\section*{Failure temperature of a diffusion barrier in a linear heating ramp}

\subsection*{Premises}

\textbf{Student.} Metal atoms diffuse into a barrier at every temperature of a heating ramp. What singles out one temperature as the temperature of failure?

\textbf{Lecturer.} A threshold on the concentration at the far side singles it out, once the transport and the heating are specified. We take five premises.

\begin{enumerate}
\item The barrier is a homogeneous slab $0\le z\le L$ of constant thickness. The metal moves through it by Fick's law without reacting, and its diffusivity $D$ depends neither on position nor on the concentration $c$.
\item The slab contains no metal at time $t=0$. From then on the metal layer holds the front face, $z=0$, at a constant concentration $c_s$, and no atoms pass through the back face, $z=L$.
\item The barrier counts as failed when the concentration at the back face reaches $fc_s$, where $f$ is a fixed fraction with $0<f<1$.
\item The absolute temperature $T$ is uniform across the slab, and $D(T)=D_0e^{-E/(kT)}$ with positive constants $D_0$ and $E$. Here $E$ is the activation energy per atom and $k$ is Boltzmann's constant.
\item The temperature rises from $T_0>0$ at a constant rate $b>0$, so that $T(t)=T_0+bt$.
\end{enumerate}

By the first premise the flux is $-D\,\partial c/\partial z$, and conservation of atoms gives
\begin{equation}
\frac{\partial c}{\partial t}=D\bigl(T(t)\bigr)\,\frac{\partial^2c}{\partial z^2}.
\label{eq:fick}
\end{equation}

\subsection*{The failure criterion}

\textbf{Student.} Then the coefficient changes with time, and I cannot insert a product $Dt$ into a solution obtained at constant temperature. Which $D$ would I take: the initial one, the final one or some average?

\textbf{Lecturer.} The equation answers that when we change the clock. Define the dimensionless variables
\begin{equation}
\xi=\frac{z}{L},\qquad u=\frac{c}{c_s},\qquad
\theta(t)=\frac{1}{L^2}\int_0^t D\bigl(T(t')\bigr)\,dt'.
\label{eq:clock}
\end{equation}
Since $D$ is positive, $\theta$ increases strictly with $t$ and can replace it as the independent variable. By the chain rule the left side of Eq.~\eqref{eq:fick} is $(c_sD/L^2)\,\partial u/\partial\theta$, and the right side is $(c_sD/L^2)\,\partial^2u/\partial\xi^2$. The common factor cancels and leaves
\begin{equation}
\frac{\partial u}{\partial\theta}=\frac{\partial^2u}{\partial\xi^2}.
\label{eq:reduced}
\end{equation}
The product $Dt$ is thus replaced by the integrated diffusivity $L^2\theta$, which is $t$ times the time average of $D$.

\textbf{Student.} You have removed the temperature from the differential equation, but the boundary conditions could bring it back.

\textbf{Lecturer.} The second premise prevents that. Because $c_s$ is constant, the front condition is $u=1$ at every $\theta>0$. The condition of zero flux at the back can be divided by $D$. The conditions on Eq.~\eqref{eq:reduced} are therefore
\begin{equation}
u(\xi,0)=0,\qquad u(0,\theta)=1,\qquad
\frac{\partial u}{\partial\xi}(1,\theta)=0.
\label{eq:conditions}
\end{equation}
Neither the heating schedule nor the thickness appears in them, so two schedules that reach the same $\theta$ produce the same profile $u$.

To find that profile, separate variables in $1-u$, which vanishes at the front and has zero slope at the back. The functions $\sin(\lambda_n\xi)\,e^{-\lambda_n^2\theta}$ solve Eq.~\eqref{eq:reduced} and meet both requirements if $\lambda_n=(n+\tfrac12)\pi$ with $n=0,1,2,\dots$ These sines are orthogonal on the unit interval, and the square of each has the integral $\tfrac12$. The initial value $1-u=1$ then has the coefficients $2\int_0^1\sin(\lambda_n\xi)\,d\xi=2/\lambda_n$. At the back face $\sin\lambda_n=(-1)^n$, so the concentration there, as a fraction of $c_s$, is
\begin{equation}
p(\theta)\equiv u(1,\theta)
=1-\sum_{n=0}^{\infty}\frac{2(-1)^n}{\lambda_n}\,e^{-\lambda_n^2\theta},
\qquad\theta>0.
\label{eq:back}
\end{equation}

\textbf{Student.} That series alternates. How do I know that it passes the threshold once, rather than several times or never?

\textbf{Lecturer.} Join the slab to its mirror image, so that the back face becomes the midplane of a slab $0\le\xi\le2$ with $u=1$ on both faces. Now use the strong maximum principle: a bounded solution of the diffusion equation whose initial and boundary values are non-negative is positive in the interior at later times, provided that it starts positive or is held positive on the faces. Applied to $u$, it gives $u>0$ inside for $\theta>0$.

Next take any $\delta>0$ and form the difference $u(\xi,\theta+\delta)-u(\xi,\theta)$. This difference solves the same equation, vanishes on both faces and starts from the positive values $u(\xi,\delta)$. It is therefore positive at the midplane, which means that $p$ increases strictly. Moreover $p$ is continuous, starts from zero by the initial condition, and tends to 1 by Eq.~\eqref{eq:back}. Hence $p(\theta)=f$ has one root. We call it $1/a$, which defines the criterion constant $a$:
\begin{equation}
p(1/a)=f.
\label{eq:a}
\end{equation}
By the definition of $\theta$, the failure time $t_f$ then obeys
\begin{equation}
\int_0^{t_f}D\bigl(T(t)\bigr)\,dt=\frac{L^2}{a}.
\label{eq:criterion}
\end{equation}

\textbf{Student.} Why carry $a$ at all? I could declare failure when the integrated diffusivity equals $L^2$.

\textbf{Lecturer.} That declaration is the choice $a=1$, which corresponds to the threshold $f=p(1)=0.892$. A lower threshold is reached at a smaller $\theta$ and gives a larger $a$. What the derivation needs from Eq.~\eqref{eq:a} is that $a$ is fixed by $f$, independently of $b$, $L$, $D_0$ and $E$. From here on the first three premises enter through Eq.~\eqref{eq:criterion}, so the remaining steps hold for any failure criterion of that form with a constant $a$.

\subsection*{The integral over the ramp}

\textbf{Student.} With $dt=dT/b$ I can turn the time integral into a temperature integral. The failure temperature $T_f=T_0+bt_f$ then satisfies
\begin{equation}
\frac{D_0}{b}\,J(T_f)=\frac{L^2}{a},\qquad
J(T)=\int_{T_0}^{T}e^{-E/(kT')}\,dT'.
\label{eq:full}
\end{equation}
The integrand is positive and increasing, so $J$ rises from zero without bound and there is one solution. But the unknown sits in the limit of an integral. How do you get it out?

\textbf{Lecturer.} Start from the upper limit, where the integrand is largest. Introduce the reduced activation energy $x$ and a temperature interval $w$,
\begin{equation}
x=\frac{E}{kT},\qquad w=\frac{kT^2}{E}=\frac{T}{x},
\label{eq:xw}
\end{equation}
and write $T'=T-s$. Subtracting the two exponents gives
\begin{equation}
\frac{E}{kT'}-\frac{E}{kT}=\frac{Es}{kT(T-s)}=\frac{s/w}{1-s/T}.
\label{eq:exponent}
\end{equation}
To first order in $s/T$ the right side is $s/w$, and the integrand becomes $e^{-x}e^{-s/w}$. Integrating this over $s$ from zero to infinity suggests that $J(T)$ be replaced by
\begin{equation}
\Phi(T)=w\,e^{-x}=\frac{kT^2}{E}\,e^{-E/(kT)}.
\label{eq:phi}
\end{equation}

\textbf{Student.} You assumed that $s$ is small compared with $T$ and then let it run to infinity. You also lost the starting temperature. I want a bound on what those two moves cost.

\textbf{Lecturer.} Then treat $\Phi$ as a candidate and differentiate it. The derivative of the prefactor is $2kT/E$. The derivative of the exponential brings down $E/(kT^2)$, which cancels the prefactor. Together they give
\begin{equation}
\frac{d\Phi}{dT}=\left(1+\frac{2kT}{E}\right)e^{-E/(kT)}.
\label{eq:dphi}
\end{equation}
Integrate from $T_0$ to any $T>T_0$ and move $J$ to the left:
\begin{equation}
\Phi(T)-J(T)=\Phi(T_0)+\int_{T_0}^{T}\frac{2kT'}{E}\,e^{-E/(kT')}\,dT'.
\label{eq:identity}
\end{equation}
No approximation has entered this identity. Both terms on the right are positive, so $J<\Phi$. Inside the integral $2kT'/E$ is at most $2/x$, so the integral is less than $(2/x)J$ and hence less than $(2/x)\Phi$. Dividing by $\Phi(T)$ gives
\begin{equation}
0<1-\frac{J(T)}{\Phi(T)}<\frac{2}{x}+r,
\qquad r=\frac{\Phi(T_0)}{\Phi(T)}.
\label{eq:bound}
\end{equation}
The term $2/x$ bounds the cost of linearising the exponent, and $r$ bounds the cost of dropping the starting temperature.

\textbf{Student.} So a large $E/(kT)$ does not suffice. If I start just below $T$, then $J$ is near zero while $\Phi$ is unchanged. How low must the start be?

\textbf{Lecturer.} Write out the ratio and use $T_0<T$ in both of its factors:
\begin{equation}
r=\left(\frac{T_0}{T}\right)^2
\exp\left[-\frac{E\,(T-T_0)}{kTT_0}\right]
<\exp\left(-\frac{T-T_0}{w}\right).
\label{eq:r}
\end{equation}
Thus $r\ll1$ whenever the ramp starts many intervals $w$ below $T$, and this is what we mean by heating from low temperature. Under the two conditions $E\gg kT_f$ and $T_f-T_0\gg kT_f^2/E$, Eq.~\eqref{eq:bound} allows us to replace $J(T_f)$ by $\Phi(T_f)$ in Eq.~\eqref{eq:full}. The result is
\begin{equation}
\boxed{\;D_0\,\frac{kT_f^2}{bE}\,
\exp\left(-\frac{E}{kT_f}\right)\simeq\frac{L^2}{a}\;}
\label{eq:result}
\end{equation}
and its range of validity is given by the five premises and these two conditions.

\subsection*{Solving for the temperature}

\textbf{Student.} The unknown still appears twice, in the prefactor and in the exponent. Does the equation have a single solution, and can I write it down?

\textbf{Lecturer.} Let $T_*$ denote the temperature that satisfies Eq.~\eqref{eq:result} with an equals sign, and keep $T_f$ for the solution of Eq.~\eqref{eq:full}. A star on $x$, $w$ or $r$ means evaluation at $T_*$. By Eq.~\eqref{eq:dphi} the function $\Phi$ increases strictly, and by Eq.~\eqref{eq:phi} it runs from zero to infinity, so there is one $T_*$. Substituting $T_*=E/(kx_*)$ and collecting the constants gives
\begin{equation}
x_*^2\,e^{x_*}=\Lambda,\qquad
\Lambda=\frac{aD_0E}{bkL^2}.
\label{eq:lambda}
\end{equation}
The number $\Lambda$ is dimensionless, being the ratio of the time $E/(kb)$ to the time $L^2/(aD_0)$. Take the positive square root and divide by 2 to obtain $(x_*/2)\,e^{x_*/2}=\sqrt{\Lambda}/2$. The principal branch $W$ of the Lambert function is defined for positive argument $y$ as the positive solution of $We^W=y$. Therefore
\begin{equation}
x_*=2W\!\left(\tfrac12\sqrt{\Lambda}\right),\qquad
T_*=\frac{E}{2k\,W\!\left(\tfrac12\sqrt{\Lambda}\right)}.
\label{eq:lambert}
\end{equation}

\textbf{Student.} Your bound concerns the integral, whereas I am asking for a temperature. Is $T_*$ also wrong by a fraction of order $2/x_*$, and in which direction?

\textbf{Lecturer.} Suppose that $T_*>T_0$. The two temperatures are defined by
\begin{equation}
J(T_f)=\Phi(T_*)=\frac{bL^2}{aD_0}.
\label{eq:both}
\end{equation}
Since $J(T_*)<\Phi(T_*)=J(T_f)$ and $J$ increases, $T_f$ lies above $T_*$. The closed formula therefore places the failure too early. The part of the integral still missing at $T_*$ must be supplied between $T_*$ and $T_f$, where the integrand exceeds $e^{-x_*}$:
\begin{equation}
\Phi(T_*)-J(T_*)=\int_{T_*}^{T_f}e^{-E/(kT)}\,dT>(T_f-T_*)\,e^{-x_*}.
\label{eq:missing}
\end{equation}
By Eq.~\eqref{eq:bound} the left side is less than $(2/x_*+r_*)\,w_*e^{-x_*}$. Cancel the exponential and use $w_*=T_*/x_*$:
\begin{equation}
0<\frac{T_f-T_*}{T_*}<\frac{2}{x_*^2}+\frac{r_*}{x_*}.
\label{eq:error}
\end{equation}
The bound on the relative error of the temperature is thus smaller than the bound for the integral by the factor $1/x_*$. Its right side is evaluated at $T_*$, so you can check it without knowing $T_f$.

\subsection*{What the failure temperature depends on}

\textbf{Student.} The heating rate appears in $\Lambda$. Then the same barrier has different failure temperatures in different ramps, and the temperature by itself does not characterise the barrier.

\textbf{Lecturer.} That follows already from Eq.~\eqref{eq:both}: a faster ramp spends less time in each temperature interval and must go higher to accumulate the same integrated diffusivity. The same equation contains $b$ and $L$ in the combination $bL^2$, so doubling the thickness has the same effect as quadrupling the rate. For the size of these effects, take the logarithmic differential of $\Phi(T_*)=bL^2/(aD_0)$. The prefactor of $\Phi$ contributes $2\,dT_*/T_*-dE/E$, and the exponential contributes $x_*(dT_*/T_*-dE/E)$. Rearranging gives
\begin{equation}
(x_*+2)\,\frac{dT_*}{T_*}
=\frac{db}{b}+2\,\frac{dL}{L}-\frac{da}{a}-\frac{dD_0}{D_0}
+(x_*+1)\,\frac{dE}{E}.
\label{eq:sensitivity}
\end{equation}
A small fractional change of the rate, the criterion constant or the prefactor is divided by $x_*+2$ before it reaches the temperature. A fractional change of the activation energy is passed on with the factor $(x_*+1)/(x_*+2)$, which tends to 1 for large $x_*$.

\textbf{Student.} Suppose that I know the failure temperatures and want the parameters. One ramp gives one equation, and $E$, $D_0$ and $a$ are three unknowns.

\textbf{Lecturer.} Heat two identical barriers at different rates $b_1$ and $b_2$, and call their failure temperatures $T_1$ and $T_2$. Write Eq.~\eqref{eq:result} for each and divide one by the other, so that $D_0$, $a$ and $L$ cancel. The logarithm of the quotient gives
\begin{equation}
E\simeq\frac{k}{1/T_1-1/T_2}\,
\ln\frac{b_2T_1^2}{b_1T_2^2}.
\label{eq:tworates}
\end{equation}
With $E$ and $L$ known, either ramp yields the product $aD_0$. Further failure temperatures at the same threshold cannot separate its two factors, because Eq.~\eqref{eq:both} contains them as a product.

\textbf{Student.} If $a$ and $D_0$ stay entangled, how can a ramp tell me the lifetime at a constant temperature?

\textbf{Lecturer.} The lifetime depends on the same product. At a constant temperature $T_h$, Eq.~\eqref{eq:criterion} gives the failure time $t_h=L^2/[aD(T_h)]$. The equation that defines $T_*$ can be written as
\begin{equation}
D(T_*)\,t_{\mathrm{eq}}=\frac{L^2}{a},\qquad
t_{\mathrm{eq}}=\frac{kT_*^2}{bE}=\frac{w_*}{b}.
\label{eq:teq}
\end{equation}
So a hold at $T_*$ lasting $t_{\mathrm{eq}}$, the time in which the ramp crosses one interval $w_*$, produces the same profile as the whole ramp up to failure. Eliminating $L^2/a$ between the two expressions gives
\begin{equation}
t_h=t_{\mathrm{eq}}
\exp\left[\frac{E}{k}\left(\frac{1}{T_h}-\frac{1}{T_*}\right)\right],
\label{eq:hold}
\end{equation}
provided that the first four premises hold at $T_h$ with the same $D_0$, $E$ and $f$.

\subsection*{Numerical illustration}

\textbf{Student.} Take a TiW barrier $100$~nm thick under aluminium, heated at $0.5$~K/s. Where does it fail?

\textbf{Lecturer.} We represent it by a model slab that obeys the five premises, with aluminium as the diffusing metal. We assume an activation energy $E=1.5$~eV, a prefactor $D_0=0.01$~mm$^2$/s, a threshold $f=0.01$ and a starting temperature $T_0=300$~K. Because these four values are assumed, the results belong to the model and are not properties of TiW.

Solving Eq.~\eqref{eq:a} with the series \eqref{eq:back} gives $a=15.8$, so failure requires an integrated diffusivity $L^2/a=635$~nm$^2$. Equation~\eqref{eq:lambda} gives $\ln\Lambda=27.03$, and Eq.~\eqref{eq:lambert} then gives
\begin{equation}
x_*=20.95,\qquad T_*=831.0\ \mathrm{K}.
\label{eq:numbers}
\end{equation}
At this temperature the diffusivity is $8.00$~nm$^2$/s and the interval $w_*$ is $39.7$~K. The equivalent hold lasts $t_{\mathrm{eq}}=79.3$~s, and its product with the diffusivity returns the required $L^2/a$.

\textbf{Student.} Those numbers come from the approximate equation. Do they survive a comparison with the full integral?

\textbf{Lecturer.} The starting temperature enters the bounds through $\ln r_*=-39.1$, so $r_*$ is far smaller than $2/x_*=0.0955$. Equation~\eqref{eq:bound} then confines the shortfall $1-J/\Phi$ at $T_*$ to less than $9.5$ percent, and numerical integration gives $8.4$ percent. Equation~\eqref{eq:error} places $T_f$ above $T_*$ by less than $3.79$~K. Solving Eq.~\eqref{eq:full} numerically gives $T_f=834.2$~K, which is higher by $3.20$~K and lies within that bound.

For a test of Eq.~\eqref{eq:tworates}, double the heating rate. The full integral then gives failure at $860.3$~K. Inserting the two failure temperatures returns $E\simeq1.494$~eV, within one percent of the assumed value.

At the original rate of $0.5$~K/s the model barrier thus fails after $1068$~s of heating, at $834$~K, and the closed formula \eqref{eq:lambert} gives that temperature to better than one percent.

The plot below shows $T_*$ against the heating rate for the model barrier of $100$~nm and for barriers half and twice as thick, with $E$, $D_0$, $f$ and $T_0$ held at their assumed values. For $L=100$~nm it also shows the solution $T_f$ of the full equation, which stays just above $T_*$ at every rate. The failure temperature rises only slowly with $b$, and doubling the thickness shifts the curve toward lower rates by a factor of 4, because $b$ and $L$ enter only as $bL^2$.

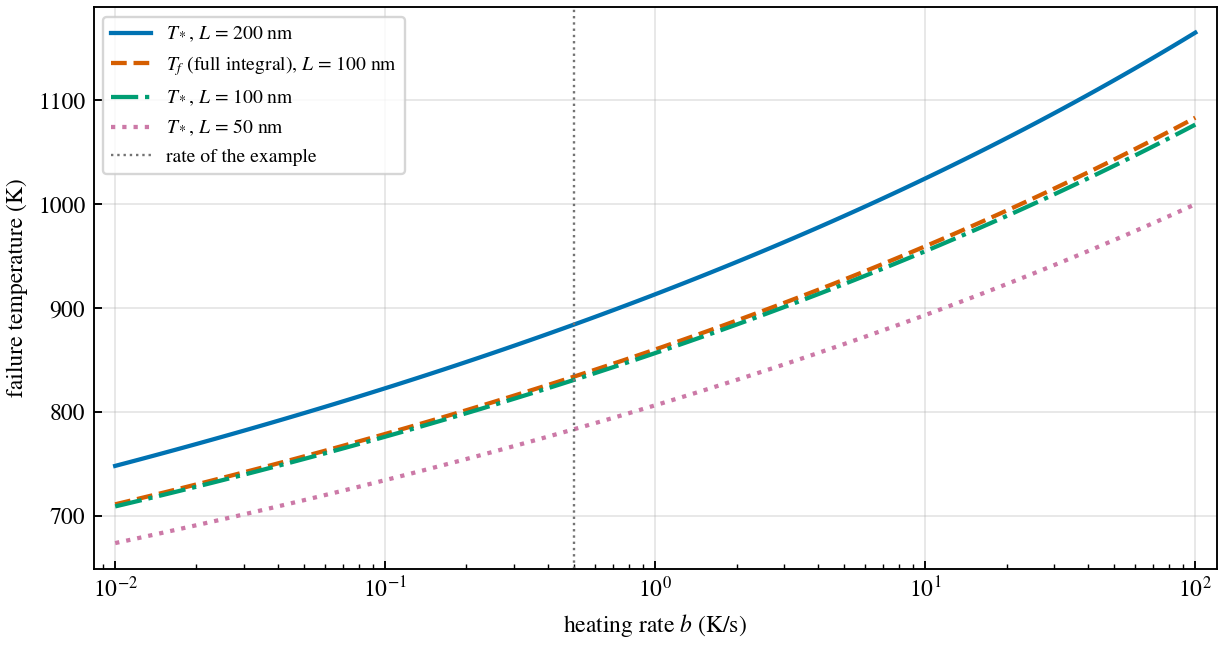

